# Charge division in a germanium fin: position and surface loss from two end readings

## Problem

A model germanium fin has length $L=$ 1000 nm and width $w=$ 20 nm. Particle tracks cross it repeatedly at one unknown distance $x$ from the left end. Both ends collect minority carriers. The readings below are sums over all tracks, made for this exercise and rounded to hundreds of carriers.

| Quantity | Reading | Standard error |
|---|---:|---:|
| generated, $N$ | 20000 | 200 |
| collected at the left end, $N_0$ | 10500 | 100 |
| collected at the right end, $N_L$ | 3500 | 100 |

The three errors are independent and include rounding. The minority-carrier diffusivity is an assumed $D=$ 100 cm²/s.

Find the diffusion length $d$, the position $x$ and the surface recombination velocity $S$ of the side faces, with standard errors.

## Premises

- No field; carriers diffuse independently, with constant $D$.
- The ends absorb: carrier density is zero at $s=0$ and $s=L$, where $s$ runs along the fin.
- Strong surface recombination here means that the two side faces, $y=\pm w/2$, provide the whole loss. Bulk recombination is set to zero; top and bottom reflect.
- Each track creates its carriers at $s=x$, with profile $\cos(y/d)$ across the width, uniform over the height.

## Solution

### 1. From surface loss to diffusion length

Write the density as $u(s,t)\cos(ky)$ with $k=1/d$. Diffusion gives

$$\partial_t u=D\,\partial_s^2u-Dk^2u .$$

At $y=w/2$ the outward flux equals $S$ times the density: $Dk\sin(kw/2)=S\cos(kw/2)$. The lowest mode has $0<kw/2<\pi/2$, so

$$S=\frac{D}{d}\tan\frac{w}{2d}. \tag{1}$$

### 2. Division between the ends

Let $U(s)$ be the number of carriers per unit length, integrated over time. Carriers start at $x$ and none remain at late times, hence

$$DU''-\frac{D}{d^2}U=-N\,\delta(s-x),\qquad U(0)=U(L)=0 .$$

Continuity at $x$ and a slope drop of $N/D$ there give

$$U=\frac{Nd}{D\sinh(L/d)}\begin{cases}\sinh\frac{L-x}{d}\,\sinh\frac{s}{d}, & s<x\\[3pt] \sinh\frac{x}{d}\,\sinh\frac{L-s}{d}, & s>x.\end{cases}$$

The collected fractions are $a=N_0/N=DU'(0)/N$ and $b=N_L/N=-DU'(L)/N$:

$$a=\frac{\sinh[(L-x)/d]}{\sinh(L/d)},\qquad b=\frac{\sinh(x/d)}{\sinh(L/d)}. \tag{2}$$

For $L/d\to0$ at fixed $x/L$, $a\to1-x/L$ and $b\to x/L$.

### 3. Inversion in closed form

Set $p=x/d$, $q=(L-x)/d$, $\lambda=p+q=L/d$. The addition theorem gives

$$\sinh^2\lambda=\sinh^2p+\sinh^2q+2\sinh p\,\sinh q\,\cosh\lambda .$$

Divide by $\sinh^2\lambda$ and use (2):

$$\cosh\lambda=\frac{1-a^2-b^2}{2ab},\qquad p=\operatorname{arsinh}(b\sinh\lambda). \tag{3}$$

For positive $a,b$ the right side of the first equation exceeds 1 exactly when $a+b<1$. Then $\lambda>0$ is unique, and so is $p$.

Numbers:

- $a=$ 0.525, $b=$ 0.175; lost fraction $1-a-b=$ 0.300.
- $\cosh\lambda=$ 3.78, so $\lambda=$ 2.00 and $d=L/\lambda=$ 499 nm.
- $p=$ 0.600, so $x=pd=$ 299.6 nm.
- Equation (1): $S=$ 402 m/s.

**Comparison with the lossless rule.** Setting $x_{\rm lin}=LN_L/(N_0+N_L)$ gives 250.0 nm. The shift has a definite sign: $\sinh t/t$ increases for $t>0$, so $p<q$ implies $\sinh p/\sinh q<p/q$, hence $x_{\rm lin}<x$. Loss makes the lossless rule place the track too close to its nearer end.

The lossless rule falls below the true position in the left half of the fin and above it in the right half, and the gap widens as $d$ shrinks; at the midpoint the rule is exact. The curves show $x_{\rm lin}$ computed from (2) at fixed $L=$ 1000 nm, for $d=$ 499 nm from the readings and for $d=L/4$, beside the straight line without loss. The vertical line marks the position found from the readings.

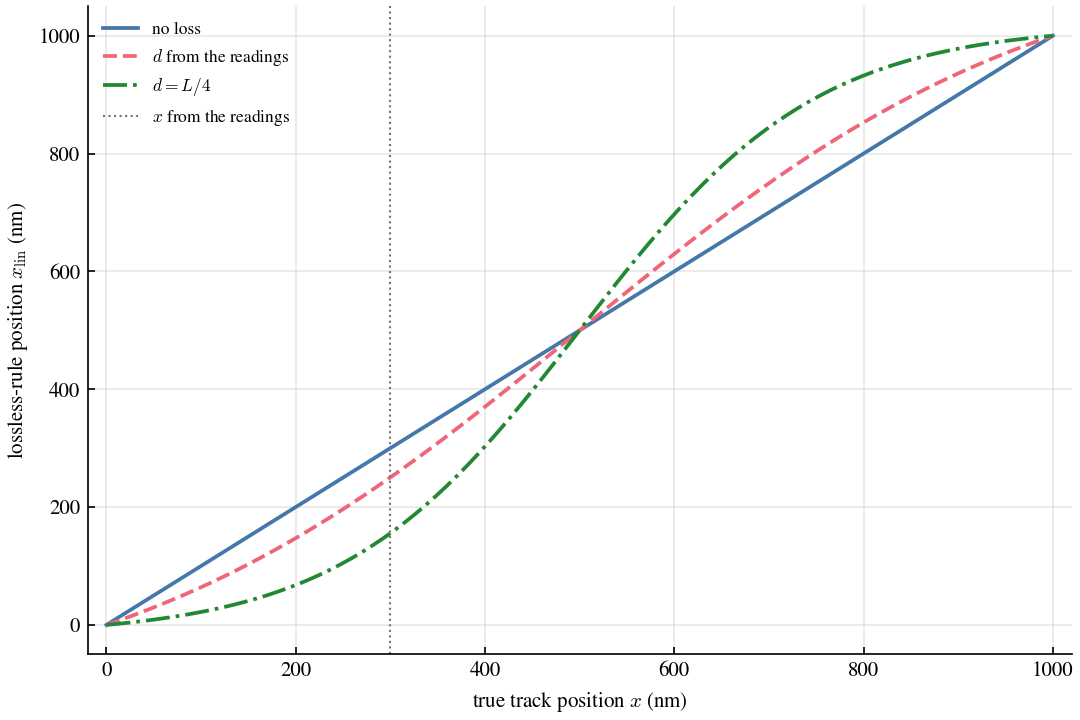

### 4. How data errors carry through

Let $\varepsilon_0,\varepsilon_L,\varepsilon_N$ be the relative errors of $N_0,N_L,N$. To first order

$$\frac{\delta a}{a}=\varepsilon_0-\varepsilon_N,\qquad \frac{\delta b}{b}=\varepsilon_L-\varepsilon_N .$$

Differentiate $1=a^2+b^2+2ab\cosh\lambda$. With $a+b\cosh\lambda=\cosh p$ and $b+a\cosh\lambda=\cosh q$,

$$\delta\lambda=-\coth p\,\frac{\delta a}{a}-\coth q\,\frac{\delta b}{b}. \tag{4}$$

Next, $\sinh p=b\sinh\lambda$ gives $\delta p=\tanh p\,(\delta b/b+\coth\lambda\,\delta\lambda)$. Insert (4):

$$\delta p=-\coth\lambda\,\frac{\delta a}{a}-\frac{b}{a\sinh\lambda}\,\frac{\delta b}{b}.$$

Since $x/L=p/\lambda$, $\delta(x/L)=(\delta p-(x/L)\,\delta\lambda)/\lambda$. Therefore

$$\frac{\delta x}{L}=A\frac{\delta a}{a}+B\frac{\delta b}{b},$$

$$A=\frac{(x/L)\coth p-\coth\lambda}{\lambda},\qquad B=\frac{1}{\lambda}\left[\frac{x}{L}\coth q-\frac{b}{a\sinh\lambda}\right]. \tag{5}$$

For fixed $L$, $\delta d/d=-\delta\lambda/\lambda$. The first-order shifts caused by raising one reading by its standard error are:

| Raised reading | $\delta d$ (nm) | $\delta x$ (nm) |
|---|---:|---:|
| $N_0$ | 4.4 | -2.3 |
| $N_L$ | 8.0 | 3.5 |
| $N$ | -7.4 | 1.2 |

The readings are independent, so each column adds in quadrature. The error of $N$ enters both fractions; its two contributions must be added with their signs before squaring.

For $S$, differentiate (1) at fixed $w$:

$$\frac{\delta S}{S}=\frac{\delta D}{D}-\left[1+\frac{w/d}{\sin(w/d)}\right]\frac{\delta d}{d}. \tag{6}$$

The bracket equals 2.00 here. Holding the assumed $D$ fixed removes the first term.

**Check of the linear step.** Raise $N$ by 200 and repeat (3) in full: $\lambda$ changes by 0.0296. Equation (4) predicts 0.0299.

**Weak-loss limit.** An error in $N$ alone gives $\delta\lambda=(\coth p+\coth q)\,\varepsilon_N$. As $\lambda\to0$ at fixed $x/L$,

$$\frac{\delta\lambda}{\lambda}\to\frac{\varepsilon_N}{\lambda^2\,(x/L)(1-x/L)} .$$

The relative error of $d$ thus grows as $(d/L)^2$ for a given calibration error: a small lost fraction carries little information about $d$.

## Answer

| Parameter | Value | Standard error |
|---|---:|---:|
| $d$ | 499 nm | 12 nm |
| $x$ | 299.6 nm | 4.3 nm |
| $S$, at the assumed $D$ | 402 m/s | 19 m/s |

The lossless position differs from $x$ by more than ten standard errors of $x$. The values of $d$ and $x$ do not use $D$; $S$ is proportional to it and belongs to the model.